# Average fidelity from entanglement fidelity

## Premises and definitions

Let a quantum system have a Hilbert space of finite dimension $d\ge 2$, with orthonormal basis $|j\rangle$, $j=0,\dots,d-1$. A storage interval or a gate acts on it as a *channel*: a linear, completely positive, trace-preserving map $\mathcal E$ of the operators on this space into themselves. By the Kraus representation theorem, such a map can be written

$$
\mathcal E(X)=\sum_k K_kXK_k^\dagger ,\qquad \sum_k K_k^\dagger K_k=\mathbb 1 . \tag{1}
$$

We take the intended operation to be the identity. An intended unitary $V$ is covered by replacing each $K_k$ with $V^\dagger K_k$, because the overlap of an output $\rho$ with $V|\psi\rangle$ equals the overlap of $V^\dagger\rho V$ with $|\psi\rangle$.

The fidelity for a normalised pure input $|\psi\rangle$ is defined as the probability that the output passes a projective test for that input, with no square root taken:

$$
f(\psi)=\langle\psi|\,\mathcal E\big(|\psi\rangle\langle\psi|\big)\,|\psi\rangle . \tag{2}
$$

To average over inputs we use the Haar measure $\mathrm dU$ on the unitary group $U(d)$, normalised to $\int\mathrm dU=1$. Since the group is compact, this measure is invariant under both $U\to VU$ and $U\to UV$ for any fixed unitary $V$. The uniform measure $\mathrm d\psi$ on pure states is the distribution of $|\psi\rangle=U|0\rangle$. By left invariance, $V|\psi\rangle$ has the same distribution as $|\psi\rangle$. The **average fidelity** is

$$
F_{\rm avg}(\mathcal E)=\int\mathrm d\psi\,f(\psi). \tag{3}
$$

For the second figure of merit, introduce a reference system of the same dimension, written as the first tensor factor, on which the identity map $\mathcal I$ acts. Prepare the pair in the maximally entangled state $|\Phi\rangle=d^{-1/2}\sum_j|j\rangle\otimes|j\rangle$. The **entanglement fidelity** is the probability that this state passes the corresponding test after the channel has acted on the system:

$$
F_e(\mathcal E)=\langle\Phi|\,(\mathcal I\otimes\mathcal E)\big(|\Phi\rangle\langle\Phi|\big)\,|\Phi\rangle . \tag{4}
$$

Both (3) and (4) are linear in $\mathcal E$.

## Entanglement fidelity in terms of Kraus operators

For any operator $X$ on the system,

$$
\langle\Phi|(\mathbb 1\otimes X)|\Phi\rangle=\frac1d\sum_{i,j}\langle i|j\rangle\langle i|X|j\rangle=\frac{\operatorname{Tr}X}{d}.
$$

Inserting (1) into (4) gives one such amplitude and its complex conjugate for each Kraus operator, so

$$
F_e=\sum_k\big|\langle\Phi|(\mathbb 1\otimes K_k)|\Phi\rangle\big|^2=\frac1{d^2}\sum_k\big|\operatorname{Tr}K_k\big|^2 . \tag{5}
$$

Writing out the traces as $\sum_{i,j}\langle i|K_k|i\rangle\langle j|K_k^\dagger|j\rangle$ and summing over $k$ gives a second form,

$$
F_e=\frac1{d^2}\sum_{i,j}\langle i|\,\mathcal E\big(|i\rangle\langle j|\big)\,|j\rangle . \tag{6}
$$

Equation (5) shows that $F_e$ does not depend on the basis used to build $|\Phi\rangle$. Equation (6) shows that it does not depend on which Kraus representation is chosen for the channel.

## Twirling preserves both fidelities

For a unitary $U$ define the rotated channel $\mathcal E_U$, and define the *twirl* $\bar{\mathcal E}$ as its Haar average:

$$
\mathcal E_U(X)=U^\dagger\,\mathcal E(UXU^\dagger)\,U,\qquad
\bar{\mathcal E}(X)=\int\mathrm dU\,\mathcal E_U(X). \tag{7}
$$

The map $\mathcal E_U$ is a channel with Kraus operators $U^\dagger K_kU$. The twirl is a probabilistic mixture of channels and is therefore a channel too.

The fidelity of $\mathcal E_U$ for the input $|\psi\rangle$ is, by (2), the fidelity of $\mathcal E$ for the input $U|\psi\rangle$. These two inputs have the same distribution, so $F_{\rm avg}(\mathcal E_U)=F_{\rm avg}(\mathcal E)$. Cyclicity of the trace gives $\operatorname{Tr}(U^\dagger K_kU)=\operatorname{Tr}K_k$, so by (5) also $F_e(\mathcal E_U)=F_e(\mathcal E)$. Because both fidelities are linear in the channel, they commute with the average over $U$, and

$$
F_{\rm avg}(\bar{\mathcal E})=F_{\rm avg}(\mathcal E),\qquad F_e(\bar{\mathcal E})=F_e(\mathcal E). \tag{8}
$$

Any relation between the two fidelities that holds for all twirled channels thus holds for all channels.

## The twirled channel is depolarising

**Covariance.** Fix a unitary $V$ and substitute $W=UV$ in (7). Right invariance gives $\mathrm dW=\mathrm dU$, and $U=WV^\dagger$, so

$$
\bar{\mathcal E}(VXV^\dagger)=\int\mathrm dW\,VW^\dagger\,\mathcal E(WXW^\dagger)\,WV^\dagger
=V\,\bar{\mathcal E}(X)\,V^\dagger . \tag{9}
$$

**Action on one pure state.** Let $P=|\psi\rangle\langle\psi|$ and $Q=\mathbb 1-P$. If $VPV^\dagger=P$, then (9) says that $\bar{\mathcal E}(P)$ commutes with $V$. We use this for two kinds of $V$.

First take $V=P-Q$. Conjugation by this unitary reverses the sign of the off-diagonal blocks $P\bar{\mathcal E}(P)Q$ and $Q\bar{\mathcal E}(P)P$, so both vanish.

Next let $V$ leave $|\psi\rangle$ fixed and act as an arbitrary unitary on its orthogonal complement. The block $Q\bar{\mathcal E}(P)Q$ then commutes with every unitary on that subspace. These unitaries act irreducibly, so by Schur's lemma the block is a multiple of $Q$. The remaining block is one-dimensional and is a multiple of $P$. Hence

$$
\bar{\mathcal E}(P)=aP+bQ=(a-b)P+b\,\mathbb 1 ,
$$

where $a$ and $b$ are real because $\bar{\mathcal E}(P)$ is Hermitian. Put $p=a-b$. Trace preservation requires $p+bd=1$, that is, $b=(1-p)/d$.

**Extension to all operators.** Every other pure-state projector has the form $VPV^\dagger$ for some unitary $V$, and (9) gives

$$
\bar{\mathcal E}(VPV^\dagger)=p\,VPV^\dagger+\frac{1-p}{d}\,\mathbb 1
$$

with the same $p$. Pure-state projectors span the whole operator space: any operator is a complex combination of two Hermitian ones, and each of these is a real combination of such projectors by the spectral theorem. Linearity therefore yields

$$
\bar{\mathcal E}(X)=pX+(1-p)\,\frac{\mathbb 1}{d}\operatorname{Tr}X . \tag{10}
$$

This is the **depolarising channel** with parameter $p$.

## The relation between the fidelities

For the channel (10), the fidelity (2) has the same value for every input, so

$$
F_{\rm avg}=p+\frac{1-p}{d}=\frac{1+(d-1)p}{d}. \tag{11}
$$

In (6), the first term of (10) contributes $p$ for each of the $d^2$ pairs $(i,j)$. The second contributes $(1-p)/d$ for each of the $d$ pairs with $i=j$, and zero for the others. Thus

$$
F_e=p+\frac{1-p}{d^2},\qquad\text{or}\qquad p=\frac{d^2F_e-1}{d^2-1}. \tag{12}
$$

Substituting this $p$ into (11) and using $d^2-1=(d-1)(d+1)$ gives

$$
F_{\rm avg}=\frac1d\left[1+\frac{d^2F_e-1}{d+1}\right]=\frac{d+d^2F_e}{d(d+1)} .
$$

By (8), the fidelities in this equation are also those of the original channel. For every channel of the form (1) in finite dimension $d\ge2$, therefore,

$$
\boxed{\,F_{\rm avg}=\frac{d\,F_e+1}{d+1},\qquad F_e=\frac1{d^2}\sum_k\big|\operatorname{Tr}K_k\big|^2\,} \tag{13}
$$

The two infidelities are proportional:

$$
1-F_{\rm avg}=\frac{d}{d+1}\,(1-F_e).
$$

The range of $F_{\rm avg}$ follows as well. The Cauchy–Schwarz inequality gives $|\operatorname{Tr}K_k|^2\le d\operatorname{Tr}(K_k^\dagger K_k)$, and by (1) the right-hand sides sum to $d^2$. Hence $0\le F_e\le1$ and

$$
\frac1{d+1}\le F_{\rm avg}\le1 .
$$

Equality at the upper end requires every $K_k$ to be proportional to $\mathbb 1$, which makes $\mathcal E$ the identity channel. The lower end is reached by any traceless unitary, such as the cyclic shift $|j\rangle\to|j+1 \bmod d\rangle$.

## The idle qubit

### Master equation and its solution

Take $d=2$, with lower level $|0\rangle$, upper level $|1\rangle$ and $\sigma_z=|0\rangle\langle0|-|1\rangle\langle1|$. Work in a frame rotating at a reference frequency, and let $\Delta$ be the qubit's angular frequency minus that of the frame. The Hamiltonian in this frame is $-\hbar\Delta\sigma_z/2$, and the intended operation is the identity in this frame.

As a premise, let the density matrix obey the Lindblad equation

$$
\dot\rho=\frac{i\Delta}{2}[\sigma_z,\rho]
+\Gamma_\downarrow\,\mathcal D\big[|0\rangle\langle1|\big]\rho
+\Gamma_\uparrow\,\mathcal D\big[|1\rangle\langle0|\big]\rho
+\frac{\gamma_\varphi}{2}\,\mathcal D[\sigma_z]\rho , \tag{14}
$$

where $\mathcal D[L]\rho=L\rho L^\dagger-\tfrac12(L^\dagger L\rho+\rho L^\dagger L)$. The decay rate $\Gamma_\downarrow$, the excitation rate $\Gamma_\uparrow$ and the pure dephasing rate $\gamma_\varphi$ are constant and non-negative, with $\Gamma_\downarrow+\Gamma_\uparrow>0$. The matrix elements of (14) are

$$
\dot\rho_{11}=-\dot\rho_{00}=\Gamma_\uparrow\rho_{00}-\Gamma_\downarrow\rho_{11},\qquad
\dot\rho_{01}=\left(i\Delta-\frac{\Gamma_\downarrow+\Gamma_\uparrow}{2}-\gamma_\varphi\right)\rho_{01}.
$$

Define the relaxation time $T_1$, the coherence time $T_2$ and the stationary upper-level population $n$ by

$$
\frac1{T_1}=\Gamma_\downarrow+\Gamma_\uparrow,\qquad
\frac1{T_2}=\frac1{2T_1}+\gamma_\varphi,\qquad n=\Gamma_\uparrow T_1 . \tag{15}
$$

These definitions imply $T_2\le2T_1$ and $0\le n\le1$. With $\rho_{00}+\rho_{11}=1$, the population equation becomes $\dot\rho_{11}=-(\rho_{11}-n)/T_1$. Writing $\lambda_1=e^{-t/T_1}$ and $\lambda_2=e^{-t/T_2}$, the solution for $t\ge0$ is

$$
\rho_{11}(t)=\lambda_1\rho_{11}(0)+n(1-\lambda_1),\qquad
\rho_{01}(t)=\lambda_2e^{i\Delta t}\rho_{01}(0). \tag{16}
$$

### Kraus operators

According to (16), a qubit prepared in $|0\rangle$ or in $|1\rangle$ is found in the same level at time $t$ with respective probability

$$
s_0=1-n(1-\lambda_1),\qquad s_1=\lambda_1+n(1-\lambda_1).
$$

Consider the four operators

$$
K_0=\sqrt{s_0}\,|0\rangle\langle0|+\frac{\lambda_2e^{-i\Delta t}}{\sqrt{s_0}}\,|1\rangle\langle1|,\qquad
K_1=\sqrt{s_1-\frac{\lambda_2^2}{s_0}}\;|1\rangle\langle1|,
$$

$$
K_2=\sqrt{1-s_0}\,|1\rangle\langle0|,\qquad K_3=\sqrt{1-s_1}\,|0\rangle\langle1| .
$$

All the square roots are real. Both $s_0$ and $s_1$ lie between $\lambda_1>0$ and $1$, and

$$
s_0s_1=\lambda_1+n(1-n)(1-\lambda_1)^2\ge\lambda_1\ge\lambda_2^2 ,
$$

where the last step uses $T_2\le2T_1$.

The operator $K_0$ multiplies $\rho_{01}$ by $\lambda_2e^{i\Delta t}$. Together, $K_0$ and $K_1$ retain the fractions $s_0$ and $s_1$ of the two populations, while $K_2$ and $K_3$ transfer the remainders to the opposite levels. The set therefore reproduces (16) and satisfies $\sum_kK_k^\dagger K_k=\mathbb 1$.

### Fidelities

The operators $K_2$ and $K_3$ are traceless. The other two give

$$
\sum_k|\operatorname{Tr}K_k|^2
=\left(s_0+2\lambda_2\cos\Delta t+\frac{\lambda_2^2}{s_0}\right)+\left(s_1-\frac{\lambda_2^2}{s_0}\right).
$$

Since $s_0+s_1=1+\lambda_1$, the stationary population drops out, and (13) gives

$$
F_e=\frac{1+\lambda_1+2\lambda_2\cos\Delta t}{4},\qquad
F_{\rm avg}=\frac{2F_e+1}{3}=\frac12+\frac{\lambda_1}{6}+\frac{\lambda_2\cos\Delta t}{3}. \tag{17}
$$

For a qubit obeying (14), observed in the frame that rotates at its own frequency ($\Delta=0$), this becomes

$$
\boxed{\,F_{\rm avg}(t)=\frac12+\frac16\,e^{-t/T_1}+\frac13\,e^{-t/T_2}\,} \tag{18}
$$

The weights in (18) can be traced to the Bloch sphere. Write the input as $\rho=\tfrac12(\mathbb 1+\mathbf r\cdot\boldsymbol\sigma)$, with $\mathbf r$ a unit vector of polar angle $\theta$. For $\Delta=0$, equation (16) multiplies $r_x$ and $r_y$ by $\lambda_2$ and sends $r_z$ to $\lambda_1r_z+(1-\lambda_1)(1-2n)$. Calling the output vector $\mathbf r'$, we have $f=\tfrac12(1+\mathbf r\cdot\mathbf r')$, or

$$
f(\theta)=\tfrac12\left[1+\lambda_1\cos^2\theta+\lambda_2\sin^2\theta+(1-\lambda_1)(1-2n)\cos\theta\right]. \tag{19}
$$

The uniform averages of $\cos^2\theta$, $\sin^2\theta$ and $\cos\theta$ over the sphere are $1/3$, $2/3$ and $0$, which gives (18) again. The longitudinal axis contributes $\lambda_1/6$, and each of the two transverse axes contributes $\lambda_2/6$.

The fidelity (18) decreases monotonically from $1$ towards $1/2$. The inequality $1-e^{-x}\le x$ bounds the error:

$$
1-F_{\rm avg}=\frac{1-\lambda_1}{6}+\frac{1-\lambda_2}{3}\le\left(\frac1{6T_1}+\frac1{3T_2}\right)t . \tag{20}
$$

The right-hand side is also the first-order term of the error in $t$. An average error of at most $\varepsilon$ is thus guaranteed for storage times up to

$$
t_\varepsilon=\varepsilon\left(\frac1{6T_1}+\frac1{3T_2}\right)^{-1}. \tag{21}
$$

## Numerical illustration: a ³¹P nuclear spin memory in ²⁸Si

Model the nuclear spin of a ³¹P donor in ²⁸Si as a qubit obeying (14) with $\Delta=0$, the levels $|0\rangle$ and $|1\rangle$ being two spin projections along a static magnetic field. The assumed parameters are $T_1$ = 1000 s, $T_2$ = 20 s and $n$ = 0.5, and the results below belong to this model. The times satisfy $T_2\le2T_1$, and by (15) they correspond to a pure dephasing rate of 0.0495 s⁻¹.

For a storage time $t$ = 1 s, the formulas give the following values.

| Quantity | Formula | Value |
|---|---|---|
| Longitudinal factor $\lambda_1$ | $e^{-t/T_1}$ | 0.99900 |
| Transverse factor $\lambda_2$ | $e^{-t/T_2}$ | 0.95123 |
| Entanglement fidelity $F_e$ | $(1+\lambda_1+2\lambda_2)/4$ | 0.97536 |
| Depolarising parameter $p$ | $(4F_e-1)/3$ | 0.96715 |
| Average fidelity $F_{\rm avg}$ | $(2F_e+1)/3$ | 0.98358 |

With the assumed $n$, the term of (19) that is linear in $\cos\theta$ vanishes. Either pole is then stored with fidelity $(1+\lambda_1)/2$ = 0.99950, and any equatorial state with $(1+\lambda_2)/2$ = 0.97561. Weighting these by $1/3$ and $2/3$ reproduces the average fidelity in the table.

How does the memory lose its fidelity as the storage time grows? The plot shows the polar, equatorial and average fidelities against $t$ on a logarithmic axis, for $T_1$ = 1000 s, $T_2$ = 20 s and $n$ = 0.5. The average falls in two steps: on the scale of $T_2$ the equatorial states dephase and bring it down to about $2/3$, and only on the scale of $T_1$ do the poles relax and take it on towards $1/2$.

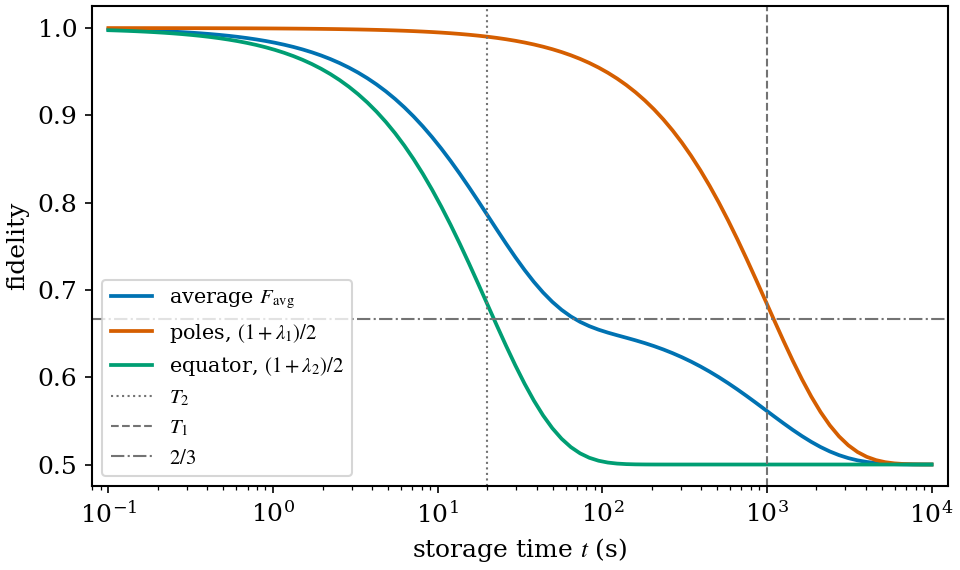

The average error is 0.0164. In (20), the longitudinal term contributes 1.67 × 10⁻⁴ and the transverse term 0.0163, so the transverse term accounts for 99.0 % of the total.

For a permitted average error $\varepsilon$ = 0.001, equation (21) guarantees a storage time of 59.41 ms. Solving (18) for $F_{\rm avg}=1-\varepsilon$ gives the longest storage time that meets this requirement in the model, 59.49 ms.